Two aluminium oxide films of unknown thickness, each with relative permittivity 8, sit on lightly doped n-type gallium oxide. Their capacitance $C$ per unit area was calculated at 300 K from Poisson's equation with classical Boltzmann electrons. Both sweeps stop at the same capacitance, before either reaches its oxide value $C_{ox}$.

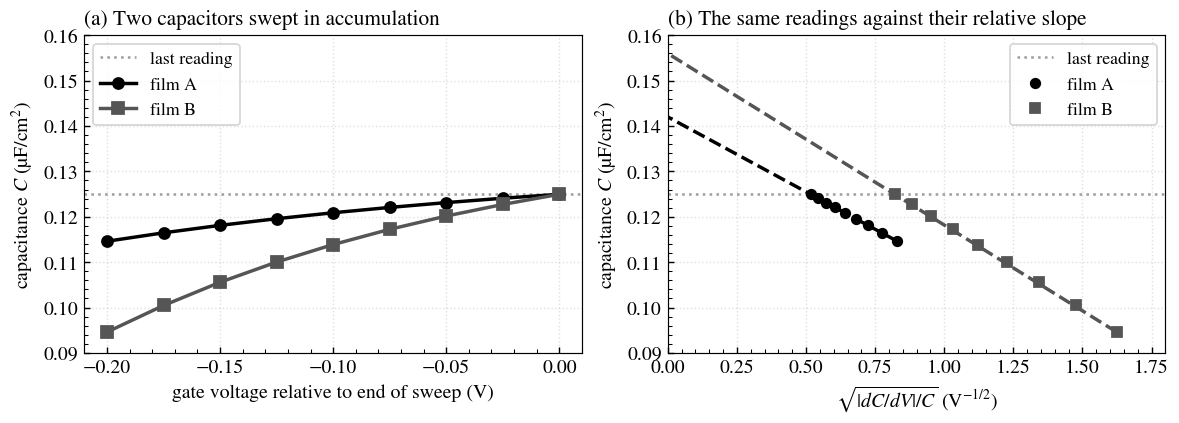

**1. Which film is thinner?**

Film B. Where the curves meet in panel (a), $C$ is equal but B is still climbing faster. The semiconductor, in series with the oxide, therefore takes a larger share of each voltage step, $1-C/C_{ox}$. At equal $C$, a larger share means a larger $C_{ox}$, hence a thinner oxide.

**2. How thick are the films?**

The share acts twice: it sets how much of a voltage step reaches the semiconductor, and how much of the semiconductor's relative response appears in $C$. Hence the square root in panel (b). In strong accumulation, with thermal voltage $\varphi=kT/e$,

$$\sqrt{\frac{|dC/dV|}{C}}=\frac{1-C/C_{ox}}{\sqrt{2\varphi}}.$$

The root vanishes at $C=C_{ox}$, so each dashed line gives $C_{ox}$ where it meets the left edge. Dividing 7.08 by that reading in µF/cm² gives the thickness in nanometres: about 50 for A and 45 for B. The shared last reading, taken as $C_{ox}$, would give 57 for both.

**3. Which of the two thicknesses deserves less trust?**

Let the lines act as thermometers. For B, the lowest square and the intercept give

$$\sqrt{2\varphi}\approx\frac{1-0.0946/0.156}{1.62}\approx0.243\ \mathrm{V^{1/2}},$$

or roughly 340 K. Film A's line comes much closer to the true 300 K.

B's sweep starts at a smaller fraction of $C_{ox}$, in weaker accumulation, where the donor charge still matters. This reduces the root, most strongly at low $C$. The lower squares are thus displaced to the left, the line becomes too steep, and its intercept too high. B's 45 nm is too thin, although its squares look well aligned.

**4. Can the known temperature repair B's thickness?**

Yes: fix $1/\sqrt{2\varphi}=4.40\ \mathrm{V^{-1/2}}$ and solve for $C_{ox}$ from one point,

$$C_{ox}=\frac{C}{1-x/4.40},$$

where $x$ is the numerical value of the horizontal coordinate in panel (b). Use the square on the dotted line, where accumulation is strongest: the result is 46 nm, the thickness put into the calculation. The lowest square gives 47 nm.

The reduced root now has the opposite effect: it makes a single-point thickness too large, while it made the fitted line's thickness too small. Within this model, the two methods bracket the answer. In a real capacitor, interface traps and the exclusion of electrons from the oxide wall, both omitted here, can each shift the intercept by a few per cent, so agreement to a nanometre would not by itself establish that accuracy.